# Isotype p-SiGe/p-Si junction of an internal photoemission detector

## Problem

The absorber of an internal photoemission detector is a p-SiGe layer that fills $x<0$ (side 1). The collector is a p-Si layer that fills $x>0$ (side 2). The junction is at zero bias and in thermal equilibrium. The valence band edge of SiGe lies above that of Si at the interface, so holes pass from Si into SiGe. They accumulate on side 1 and leave a depleted layer on side 2.

**Data**

| Quantity | Symbol | Value | Origin |
|---|---|---|---|
| Temperature | $T$ | 77 K | given |
| Acceptor density, SiGe | $N_1$ | 4 × 10¹⁵ cm$^{-3}$ | given |
| Acceptor density, Si | $N_2$ | 2 × 10¹⁵ cm$^{-3}$ | given |
| Relative permittivity, Si | $\kappa_2$ | 11.7 | compiled value for 300 K, Ioffe Institute; assumed to hold at $T$ |
| Relative permittivity, SiGe | $\kappa_1$ | 12.6 | assumed |
| Valence band offset | $\Delta E_v$ | 150 meV | assumed |
| Effective density of states, SiGe valence band | $N_{v1}$ | 10¹⁸ cm$^{-3}$ | assumed, at $T$ |
| Effective density of states, Si valence band | $N_{v2}$ | 2 × 10¹⁸ cm$^{-3}$ | assumed, at $T$ |

**Premises.** The acceptors are uniform and fully ionised on each side. Electrons in the conduction bands are left out of the charge density. Holes obey Boltzmann statistics and are treated semiclassically. The interface is abrupt and carries neither sheet charge nor a dipole. Each layer extends far enough to become neutral. The numerical results belong to this model junction.

**Conventions.** $E_v$ is an electron energy, counted upwards; the energy of a hole at rest is $-E_v$. The offset is $\Delta E_v=E_{v1}(0^-)-E_{v2}(0^+)>0$. The elementary charge is $q>0$, the electrostatic potential is $\phi$, and the permittivities are $\varepsilon_i=\kappa_i\varepsilon_0$. The band bendings, in units of $kT$, are

$$u_1=\frac{E_{v1}(0^-)-E_{v1}(-\infty)}{kT},\qquad u_2=\frac{E_{v2}(+\infty)-E_{v2}(0^+)}{kT}.$$

**Tasks**

(a) Derive the two equations that fix $u_1$ and $u_2$.

(b) Show that they have one solution with positive bendings, and compute it.

(c) Find the hole densities at the two faces of the interface, the transferred sheet density, the interface fields and the equivalent depletion width.

(d) Find the distance from the interface, on each side, at which the bending has fallen to $kT$.

(e) Find the least photon energy with which a hole at rest in the neutral SiGe can pass over the barrier, and the corresponding wavelength.

(f) The Si doping is changed so that $\varepsilon_1N_1=\varepsilon_2N_2$. Find the bendings in closed form and their behaviour for a large total bending.

(g) Bound the error that Boltzmann statistics makes in the hole density.

## Solution

### (a) The equations for the two bendings

**Total bending.** With a common Fermi level $E_F$, the hole density on side $i$ is

$$p_i=N_{vi}\exp\!\left(\frac{E_{vi}-E_F}{kT}\right).$$

Far from the interface each layer is neutral, so $p_i=N_i$ and

$$E_{v1}(-\infty)=E_F+kT\ln\frac{N_1}{N_{v1}},\qquad E_{v2}(+\infty)=E_F+kT\ln\frac{N_2}{N_{v2}}.$$

At the interface the first edge is raised by $kTu_1$ and the second is lowered by $kTu_2$. Their difference is the offset:

$$\Delta E_v=kT\left[\ln\frac{N_1}{N_{v1}}+u_1-\ln\frac{N_2}{N_{v2}}+u_2\right].$$

Therefore

$$\boxed{u_1+u_2=U,\qquad U=\frac{\Delta E_v}{kT}+\ln\frac{N_{v1}N_2}{N_1N_{v2}}}$$

**Accumulated side.** Let $u(x)=[E_{v1}(x)-E_{v1}(-\infty)]/kT$. Since $E_v$ follows $-q\phi$, this is $u=-q[\phi(x)-\phi(-\infty)]/kT$, and $p=N_1e^u$. Poisson's equation $\phi''=-q(p-N_1)/\varepsilon_1$ becomes

$$u''=\frac{e^u-1}{L_1^2},\qquad L_1=\sqrt{\frac{\varepsilon_1kT}{q^2N_1}}.$$

Multiply by $u'$ and integrate from $-\infty$, where $u=u'=0$:

$$\frac{(u')^2}{2}=\frac{e^u-1-u}{L_1^2}.$$

**Depleted side.** Let $w(x)=[E_{v2}(+\infty)-E_{v2}(x)]/kT=q[\phi(x)-\phi(+\infty)]/kT$. Then $p=N_2e^{-w}$ and

$$w''=\frac{1-e^{-w}}{L_2^2},\qquad L_2=\sqrt{\frac{\varepsilon_2kT}{q^2N_2}}.$$

The first integral that vanishes in the neutral region is

$$\frac{(w')^2}{2}=\frac{e^{-w}+w-1}{L_2^2}.$$

**Matching.** Without interface charge, the displacement $D=-\varepsilon\phi'$ is continuous. On side 1 it equals $\varepsilon_1(kT/q)u'$, and on side 2 it equals $-\varepsilon_2(kT/q)w'$. Squaring and inserting the first integrals gives

$$D^2=2\varepsilon_1kTN_1\left(e^{u_1}-1-u_1\right)=2\varepsilon_2kTN_2\left(e^{-u_2}+u_2-1\right).$$

The second equation is thus

$$\boxed{\varepsilon_1N_1\left(e^{u_1}-u_1-1\right)=\varepsilon_2N_2\left(e^{-u_2}+u_2-1\right)}$$

### (b) Solution for the two bendings

**One solution.** Put $u_2=U-u_1$ with $U>0$. As $u_1$ grows from 0 to $U$, the left side rises from zero, because its derivative is proportional to $e^{u_1}-1$. Over the same interval the right side falls to zero, because its derivative with respect to $u_2$ is proportional to $1-e^{-u_2}$. The two sides are therefore equal at one point between 0 and $U$.

**Input values.** The thermal energy is $kT$ = 6.635 meV. The total bending is

$U$ = (150 meV)/(6.635 meV) + ln(0.250) = 21.22.

With the ratio $r=\varepsilon_2N_2/(\varepsilon_1N_1)=\kappa_2N_2/(\kappa_1N_1)$,

$r$ = (11.7 × 2 × 10¹⁵ cm$^{-3}$)/(12.6 × 4 × 10¹⁵ cm$^{-3}$) = 0.4643.

**Iteration.** Substitution of $u_2=U-u_1$ and collection of the exponentials give

$$e^{u_1}\left(1-re^{-U}\right)=(1-r)(1+u_1)+rU,$$

which suggests the iteration

$$u_1^{(k+1)}=\ln\frac{(1-r)\left(1+u_1^{(k)}\right)+rU}{1-re^{-U}},\qquad u_1^{(0)}=0.$$

For $0<r<1$ the map takes non-negative values into non-negative values: it increases with $u_1^{(k)}$, and its value at zero is non-negative because $U\ge1-e^{-U}$. Its derivative is positive and is at most

$$m=\frac{1-r}{1-r+rU}<1.$$

The map is a contraction, so the iteration converges to the solution. Here $m$ = 0.0516.

| Step $k$ | $u_1^{(k)}$ |
|---|---|
| 1 | 2.340634 |
| 2 | 2.454596 |
| 3 | 2.459826 |
| 4 | 2.460066 |
| 5 | 2.460077 |

The contraction bound $m\,|u_1^{(5)}-u_1^{(4)}|/(1-m)$ limits the remaining error to 6.0 × 10⁻⁷. The result is

**$u_1$ = 2.46 and $u_2$ = 18.76.**

In energy units, the SiGe edge bends by $kTu_1$ = 16.3 meV and the Si edge by $kTu_2$ = 124 meV. The Si side takes 88.4 percent of the total.

**Why the larger part lies in Si.** Set $u_1=u_2=a$ with $a=U/2>0$. The difference between the two brackets in the charge balance is then

$$\left(e^a-1-a\right)-\left(e^{-a}+a-1\right)=2(\sinh a-a)>0.$$

For $r\le1$, the accumulation term at equal bendings therefore exceeds the depletion term. The solution must have $u_1<U/2<u_2$.

The Si bending $u_2$ takes most of every increase in the offset, while the SiGe bending $u_1$ grows only slowly. Both are plotted against $\Delta E_v$ at 77 K, with $N_1$ = 4 × 10¹⁵ cm$^{-3}$, $N_2$ = 2 × 10¹⁵ cm$^{-3}$ and the other data as in the table. The line $U/2$ for an equal split lies between them over the whole range.

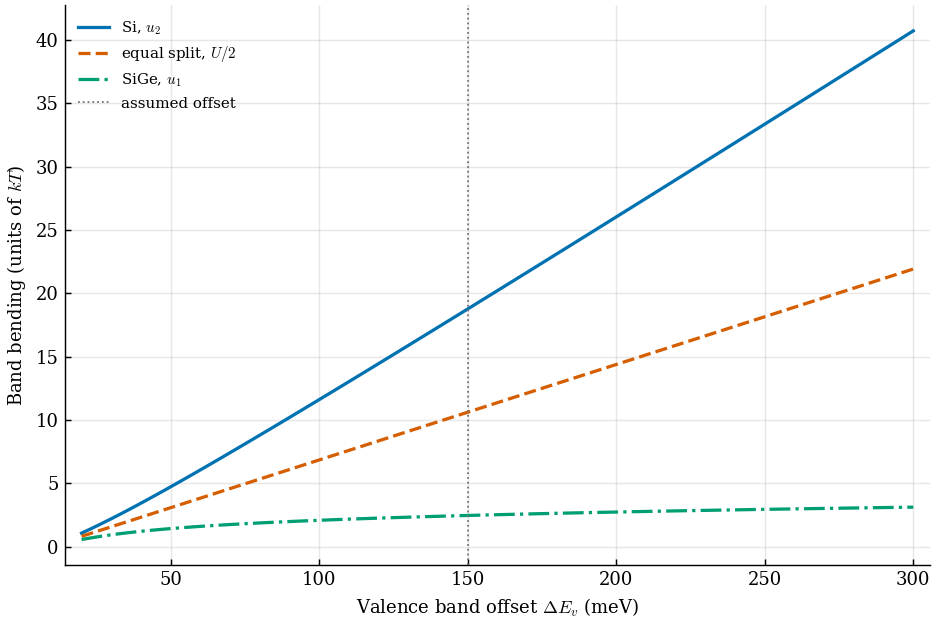

### (c) Densities, charge and fields

**Hole densities.** At the SiGe face,

$p(0^-)=N_1e^{u_1}$ = 4 × 10¹⁵ cm$^{-3}$ × 11.7 = **4.68 × 10¹⁶ cm$^{-3}$**.

At the Si face,

$p(0^+)=N_2e^{-u_2}$ = 2 × 10¹⁵ cm$^{-3}$ × 7.12 × 10⁻⁹ = **1.42 × 10⁷ cm$^{-3}$**.

The equality of the Fermi levels supplies a check:

$$\frac{p(0^-)}{p(0^+)}=\frac{N_{v1}}{N_{v2}}e^{\Delta E_v/kT}.$$

Both sides equal 3.29 × 10⁹.

**Transferred charge.** Gauss's law, applied from the neutral SiGe to the interface, gives an accumulated charge per area equal to $D$. From the depletion expression,

$$D=\sqrt{2\varepsilon_2kTN_2\left(e^{-u_2}+u_2-1\right)}.$$

The factors are $\varepsilon_2$ = 1.04 × 10⁻¹⁰ F/m, $kT$ = 1.06 × 10⁻²¹ J, $N_2$ = 2.00 × 10²¹ m$^{-3}$ and a bracket of 17.8. Since F J = C$^2$, the root has the unit C/m$^2$:

$D$ = 8.85 × 10⁻⁵ C/m$^2$.

The transferred sheet density is

$n_s=D/q$ = **5.52 × 10¹⁰ cm$^{-2}$**.

**Fields.** The displacement gives the two interface fields:

- SiGe face: $D/\varepsilon_1$ = **7930 V/cm**
- Si face: $D/\varepsilon_2$ = **8540 V/cm**

Both point in the $+x$ direction, from the accumulated holes towards the uncovered acceptors.

**Equivalent depletion width.** A hole-free Si layer of width $W$ carries the charge $-qN_2W$ per area. It holds the same charge as the actual depleted region if

$$W=\frac{D}{qN_2}=\frac{n_s}{N_2}.$$

This gives $W$ = (5.52 × 10¹⁰ cm$^{-2}$)/(2 × 10¹⁵ cm$^{-3}$) = **276 nm**.

### (d) Extent of the two regions

The first integrals also give the distance over which the bending falls from its interface value to 1, in units of $kT$:

$$d_1=L_1\int_1^{u_1}\frac{dv}{\sqrt{2(e^v-1-v)}},\qquad d_2=L_2\int_1^{u_2}\frac{dv}{\sqrt{2(e^{-v}+v-1)}}.$$

| Side | $L_i$ (nm) | Integral | $d_i$ (nm) |
|---|---|---|---|
| SiGe, accumulated | 34.0 | 0.662 | **22.5** |
| Si, depleted | 46.3 | 5.38 | **249** |

The depleted region is the wider one, by a factor of 11.1. The accumulated holes can exceed the acceptor density $N_1$, whereas the negative charge density in Si cannot exceed $qN_2$.

### (e) Photoemission threshold

In Si the edge $E_{v2}$ is lowest at the interface, so the energy $-E_{v2}$ of a hole at rest is greatest there. The top of the barrier is thus at $x=0^+$. A hole at rest in the neutral SiGe has the energy $-E_{v1}(-\infty)$. Suppose that it takes up the whole photon energy, reaches the interface without loss and does not tunnel. It must then receive at least

$$E_{\rm th}=E_{v1}(-\infty)-E_{v2}(0^+).$$

Since $E_{v1}(-\infty)=E_{v1}(0^-)-kTu_1$, this becomes

$$\boxed{E_{\rm th}=\Delta E_v-kTu_1}$$

With the values found,

$E_{\rm th}$ = 150 meV − 16.3 meV = **134 meV**.

The corresponding vacuum wavelength is

$\lambda_{\rm th}=hc/E_{\rm th}$ = **9.27 µm**.

A hole at rest at the SiGe face of the interface has the lower energy $-E_{v1}(0^-)$. It needs the full offset $\Delta E_v$, which corresponds to 8.27 µm.

**Check of the band diagram.** The height of the barrier above the Fermi level, counted as hole energy, can be obtained from either side:

$$E_F-E_{v2}(0^+)=kT\left[\ln\frac{N_{v2}}{N_2}+u_2\right]=\Delta E_v+kT\left[\ln\frac{N_{v1}}{N_1}-u_1\right].$$

The Si expression gives 170 meV and the SiGe expression gives 170 meV.

### (f) Matched product of permittivity and doping

The condition $\varepsilon_1N_1=\varepsilon_2N_2$ requires

$N_2=\kappa_1N_1/\kappa_2$ = 4.31 × 10¹⁵ cm$^{-3}$.

Now $r=1$. The term $(1-r)(1+u_1)$ vanishes from the rearranged balance in part (b), which leaves $e^{u_1}(1-e^{-U})=U$. Hence

$$\boxed{u_1=\ln\frac{U}{1-e^{-U}},\qquad u_2=U-u_1}$$

As $U\to\infty$, the denominator tends to 1 and $u_1-\ln U\to0$. The accumulation bending grows as $\ln U$, while the depletion bending takes the remainder $U-\ln U$. The inequality in part (b) includes $r=1$, so the larger part of the bending lies in Si for every $U>0$.

The new doping also enters the total bending, which becomes $U$ = 21.99. The closed form gives

**$u_1$ = 3.09 and $u_2$ = 18.90.**

The threshold of part (e) becomes $\Delta E_v-kTu_1$ = 150 meV − 20.5 meV = **129 meV**. The higher Si doping raises the accumulation bending and thereby lowers this threshold.

### (g) Bound on the statistical error

Let $z=e^{(E_v-E_F)/kT}$. For a parabolic valence band, Fermi–Dirac statistics gives

$$\frac{p}{N_v}=\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt t\,ze^{-t}}{1+ze^{-t}}\,dt,$$

whereas Boltzmann statistics gives $p/N_v=z$. For $z>0$ the integrand obeys

$$ze^{-t}-z^2e^{-2t}<\frac{ze^{-t}}{1+ze^{-t}}<ze^{-t}.$$

Multiplication by $2\sqrt t/\sqrt\pi$ and integration lead to

$$z-\frac{z^2}{2\sqrt2}<\frac{p}{N_v}<z.$$

At a given position of the band edge relative to $E_F$, the Boltzmann density is therefore too high by less than the fraction $z/(2\sqrt2)$ of itself.

The largest $z$ in the junction occurs at the SiGe face, where $z=N_1e^{u_1}/N_{v1}$:

| Si doping | Largest $z$ | Bound on the fraction (percent) |
|---|---|---|
| as given | 0.0468 | 1.7 |
| matched, part (f) | 0.0879 | 3.1 |

## Results for the given doping

| Quantity | Value |
|---|---|
| Total bending $U$ | 21.22 |
| SiGe bending $u_1$ | 2.46 |
| Si bending $u_2$ | 18.76 |
| Hole density at the SiGe face | 4.68 × 10¹⁶ cm$^{-3}$ |
| Transferred sheet density | 5.52 × 10¹⁰ cm$^{-2}$ |
| Equivalent depletion width | 276 nm |
| Threshold photon energy | 134 meV |
| Threshold wavelength | 9.27 µm |